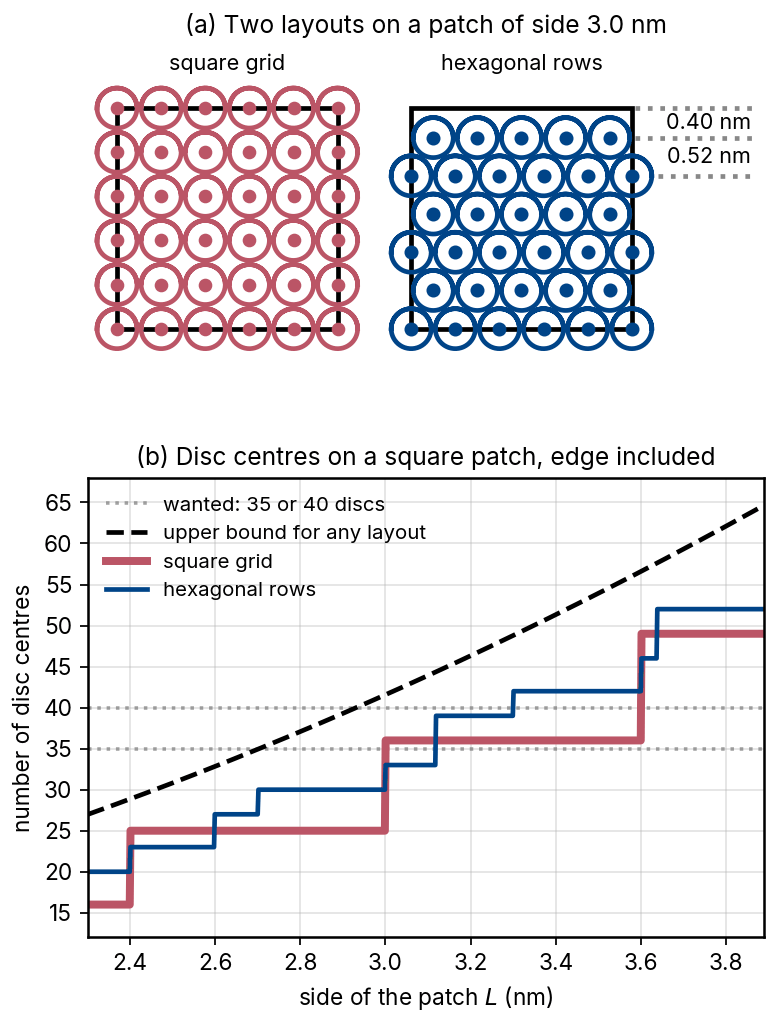

**1. A flat patch must offer room for at least 35 adsorbed molecules, modelled as hard discs of radius 0.30 nm. Which layout allows the smallest square?**

The square grid. Follow the lower dotted line in (b): the red staircase is the first to clear it, at $L = 3.0$ nm. Only centres must lie on the patch, so rim discs overhang, as (a) shows. If whole discs must fit inside, add 0.60 nm to every side quoted here.

**2. The side can be made only to ±0.1 nm. What nominal value keeps the 35 safe?**

Take 3.1 nm, still with the square grid. A nominal 3.0 nm sits on a riser, and a slightly undersized patch loses a full row and a full column. The range 3.0 to 3.2 nm lies on one red plateau, whereas the blue line starts that range below the requirement.

**3. The requirement rises to 40. Which layout now, and is it worth searching for a better one?**

Choose hexagonal rows at a nominal 3.4 nm: the blue plateau from 3.3 to 3.6 nm covers ±0.1 nm. The red line does not pass the upper dotted line until 3.6 nm. The dashed bound crosses that line near 2.9 nm, so no arrangement can work below this. A search could therefore shorten the required 3.3 nm by at most about 0.4 nm, and the bound does not promise that any of this is attainable.

**4. Must both sides of that hexagonal patch be 3.4 nm?**

No. The two blue risers between 3.1 and 3.3 nm have different causes, which (a) separates. The strip above the top row is 0.40 nm high, but another row needs 0.52 nm, so the height must grow to 3.12 nm. The short rows start 0.30 nm in from the left edge; a sixth centre in each needs a width of $0.30 + 5\times0.60 = 3.30$ nm. Adding the 0.1 nm tolerance, a patch nominally 3.40 nm wide and 3.22 nm high holds as many discs as the 3.4 nm square, on about 5% less area.